# The dropped $\hbar^2$ term in Miller's initial-value representation

**On the change of variable.** Take $H=p^2/2m+V(q)$ with smooth $V$, $f$ degrees of freedom and $t>0$. The Van Vleck propagator is a sum over the classical paths that join $q_0$ to $q$ in time $t$:

$$K_{\rm VV}=\sum_{\rm paths}(2\pi i\hbar)^{-f/2}\,|\det M|^{-1/2}\,e^{iS/\hbar-i\pi\nu/2},\qquad M=\frac{\partial q_t}{\partial p_0}.$$

Here $S$ is the action, $i^{1/2}=e^{i\pi/4}$, and $\nu$ counts with multiplicity the caustics (zeros of $\det M$) passed since the start. Each path is a root $p_0$ of $q_t(q_0,p_0)=q$, and each $p_0$ gives one end point, so $\sum_{\rm paths}\int dq=\int dp_0\,|\det M|$. The initial-value representation (IVR) follows:

$$\langle\psi_2|e^{-iHt/\hbar}|\psi_1\rangle\approx\int\frac{dq_0\,dp_0}{(2\pi i\hbar)^{f/2}}\,|\det M|^{1/2}\,e^{iS/\hbar-i\pi\nu/2}\,\psi_2^*(q_t)\,\psi_1(q_0).\tag{1}$$

The root search is gone, and the prefactor now vanishes at caustics. The substitution is an identity, so (1) has the same error as the matrix element of $K_{\rm VV}$. From here on $f=1$.

**Where the assumption enters.** For one path put $A=|M|^{-1/2}$, and regard $A$ and $S$ as functions of $q$ and $t$ at fixed $q_0$. Differentiation gives

$$\begin{aligned}e^{-iS/\hbar}(i\hbar\partial_t-H)Ae^{iS/\hbar}={}&-A\left[\partial_tS+\frac{(\partial_qS)^2}{2m}+V\right]\\&+i\hbar\left[\partial_tA+\frac{\partial_qS\,\partial_qA}{m}+\frac{A\,\partial_q^2S}{2m}\right]+\frac{\hbar^2}{2m}\partial_q^2A.\end{aligned}\tag{2}$$

The first bracket vanishes by the Hamilton–Jacobi equation. Setting the second to zero and multiplying by $A$ gives the continuity equation for the density $A^2$ with velocity $\partial_qS/m$. That equation holds because the trajectories carry $A^2|dq|=|dp_0|$ unchanged.

The assumption behind (1) is that the last term of (2) can be dropped. If $V$ is at most quadratic, $M$ is independent of $p_0$, $A$ is independent of $q$, and the term is zero. The correction is therefore an effect of anharmonicity.

**Putting the term back.** Replace $A$ by $A(1+i\hbar b)$. The second bracket gains $i\hbar A\,db/dt$, where $d/dt=\partial_t+(\partial_qS/m)\,\partial_q$ is the derivative along the trajectory. The terms of order $\hbar^2$ cancel if

$$\frac{db}{dt}=\frac{1}{2m}\,\frac{\partial_q^2A}{A},\tag{3}$$

and the remainder in (2) is then $i\hbar^3\partial_q^2(Ab)/2m$. The initial value is $b=0$, because $K_{\rm VV}$ already tends to $\delta(q-q_0)$ as $t\to0$.

At fixed $q_0$ and $t$ we have $\partial_q=M^{-1}\partial_{p_0}$. Apply this twice to $|M|^{-1/2}$, write primes for derivatives with respect to $p_0$, and integrate over the time $s$ along the trajectory:

$$b=\frac1{2m}\int_0^t\left(\frac{5M'^2}{4M^4}-\frac{M''}{2M^3}\right)ds.\tag{4}$$

The first correction multiplies the integrand of (1) by $1+i\hbar b$. With $V^{(n)}$ the $n$th derivative of $V$, the function $M$ solves

$$m\ddot M=-V^{(2)}(q_s)\,M,\qquad M(0)=0,\quad \dot M(0)=1/m.\tag{5}$$

Differentiating (5) with respect to $p_0$ gives equations for $M'$ and $M''$. Thus $b$ is real and fixed by $(q_0,p_0)$, and it needs no root search either.

**On the vanishing prefactor.** Let $M$ approach a zero at time $t_c$ with $M'\ne0$. There $\dot M\neq0$, since otherwise (5) would make $M$ vanish identically. The first term of (4) dominates, and $M\simeq\dot M\,(t-t_c)$ gives

$$b\simeq\frac1{2m}\,\frac{5M'^2}{4}\,\frac1{3|\dot M|\,|M|^3}.\tag{6}$$

At fixed $t$, $M$ vanishes linearly in $p_0$. The weight $|M|^{1/2}b$ of the correction grows as $|M|^{-5/2}$ and is not integrable, so the zero of the prefactor in (1) does not imply a small error. We use (4) under the premise that the matrix element is carried by trajectories that have not yet come near a caustic, and we drop the others.

**The correction at short times.** At fixed end points the direct path is the straight line $x_u=q_0+u(q-q_0)$, with $u=s/t$, up to terms of order $t^2$. One iteration of (5) gives

$$M=\frac tm\left[1-\frac{t^2}{m}\int_0^1u(1-u)\,V^{(2)}(x_u)\,du+O(t^4)\right].$$

Each derivative with respect to $q$ brings a factor $u$, and $(\partial_q\ln A)^2$ is of order $t^4$. Hence

$$\frac{\partial_q^2A}{A}=\frac{t^2}{2m}\int_0^1u^3(1-u)\,V^{(4)}(x_u)\,du+O(t^4).$$

Insert this in (3) at the intermediate time $zt$, when the trajectory is at $x_z$. The argument of $V^{(4)}$ becomes $x_w$ with $w=uz$. At fixed $w$ the integral over $z$ is $\int_w^1w^3(z^{-2}-wz^{-3})\,dz=\frac{1}{2}w^2(1-w)^2$, so

$$b=\frac{t^3}{8m^2}\int_0^1w^2(1-w)^2\,V^{(4)}(x_w)\,dw+O(t^5).\tag{7}$$

For coinciding end points the leading term is $\frac{t^3}{2m^2}\,\frac{V^{(4)}(q_0)}{5!}$.

**The model of I₂.** Take a non-rotating molecule with atoms of mass 127 amu, so that the reduced mass is $m$ = 63.5 amu. Its bond displacement $q$ moves in the Morse potential $V=D(1-e^{-aq})^2$, with assumed parameters $D$ = 0.5 eV and $a$ = 2 Å⁻¹. The packet starts at rest on the inner wall:

$$\psi(q)=(2\pi\sigma^2)^{-1/4}e^{-(q-q_c)^2/4\sigma^2},\qquad q_c=-d.$$

The compression $d$ = 0.3 Å and the width $\sigma$ = 0.035 Å are also assumed, and all results below are the model's. Define

$$\omega=a\sqrt{2D/m},\qquad\chi=\frac{\hbar\omega}{4D},\qquad y_c=e^{aq_c}.$$

Then $\hbar\omega$ = 16.2 meV and $\chi$ = 0.00811. The force at the centre of the packet is $F=2aD(y_c^{-2}-y_c^{-1})$ = 3.00 eV/Å.

**The size during the initial decay.** The survival amplitude is $C(t)=\langle\psi|e^{-iHt/\hbar}|\psi\rangle$. We take $a\sigma$, $\omega t$ and the spreading parameter $\hbar t/4m\sigma^2$ as small and keep the leading order. Linearising $V$ across the packet and dropping the kinetic energy gives

$$|C|\simeq\left|\int|\psi|^2e^{iF(q-q_c)t/\hbar}\,dq\right|=e^{-t^2/2\tau^2},\qquad\tau=\frac{\hbar}{F\sigma}.$$

The decay time is $\tau$ = 6.28 fs. At $t=\tau$ the three small parameters are 0.070, 0.15 and 0.13.

The wave functions in (1) confine both end points to within a few $\sigma$ of $q_c$, where $V^{(4)}$ is constant to leading order in $a\sigma$. So $b$ comes out of the integral. With $V^{(4)}(q_c)=2a^4D(8y_c^{-2}-y_c^{-1})$, equation (7) gives

$$C\simeq C_{\rm IVR}\,(1+i\hbar b),\qquad\hbar b=\frac{\chi\,(\omega t)^3}{5!}\left(8y_c^{-2}-y_c^{-1}\right).\tag{8}$$

At this order the correction is a phase, equal to 6.2 × 10⁻⁶ rad at $t=\tau$, and it leaves $|C|$ unchanged. The absolute error $|C-C_{\rm IVR}|$ varies as $t^3e^{-t^2/2\tau^2}$. It peaks at $t=\sqrt3\,\tau$, where it is about 7 × 10⁻⁶.

**A check without the expansion in time.** For a Morse trajectory of energy $E$, the variable $y=e^{aq}$ obeys $d^2y/d\theta^2=1-\lambda y$, with $\theta=\omega t$ and $\lambda=1-E/D$. A bound trajectory that starts at $q_c$ with $v=ap_0/m\omega$ has $\lambda=1-(1-y_c^{-1})^2-v^2>0$ and

$$y=y_c+\frac{1-\lambda y_c}{\lambda}\left(1-\cos\sqrt\lambda\,\theta\right)+\frac{y_cv}{\sqrt\lambda}\sin\sqrt\lambda\,\theta.\tag{9}$$

Derivatives of $\ln y$ with respect to $v$ supply $M$, $M'$ and $M''$. The last column of the table is the quadrature of (4) on the direct path that returns to $q_c$ at time $t$.

| $t$ | $e^{-t^2/2\tau^2}$ | $\hbar b$ from (8) | $\hbar b$ from (4) |
|---|---|---|---|
| $\tau/2$ | 0.882 | 7.75 × 10⁻⁷ | 7.83 × 10⁻⁷ |
| $\tau$ | 0.607 | 6.20 × 10⁻⁶ | 6.47 × 10⁻⁶ |
| $2\tau$ | 0.135 | 4.96 × 10⁻⁵ | 5.92 × 10⁻⁵ |

On this path the terms beyond $t^3$ add 4.3 % at $\tau$ and 19 % at $2\tau$.

**Why the estimate stops before the recurrence.** On the central trajectory, $p_0=0$, the velocity $\dot q$ obeys the differential equation in (5), with $\dot q(0)=0$ and $\ddot q(0)=F/m$. Therefore $M=\dot q/F$, and each turning point is a caustic. The period is $T=2\pi/\omega\sqrt\lambda$ = 448 fs.

Along this trajectory (4) gives $\hbar b$ = 0.017 at $T/8$ and 1.5 at $T/4$. At $T/2$, equation (9) gives $\partial_v^2\ln y=4y_c/\lambda\ne0$, so $b$ diverges as in (6). The first recurrence, at $t=T$, lies on the next caustic. It is outside the premise under which (4) was used, and (8) sets no bound on the error of (1) there.

The correction $\hbar b$ from (4) on the central trajectory bends upward from the $t^3$ law (8), passes unity shortly before $T/4$ and rises steeply towards the caustic at $T/2$ = 224 fs. Both are plotted against time on logarithmic axes for the compression $d$ = 0.3 Å, with the three tabulated values on the returning path as points. During the initial decay, around $t=\tau$, the curves and the points lie close together and far below unity.

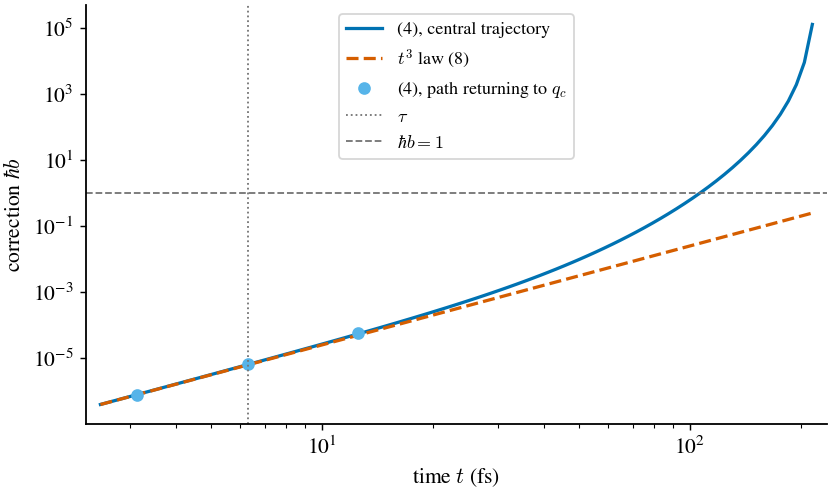

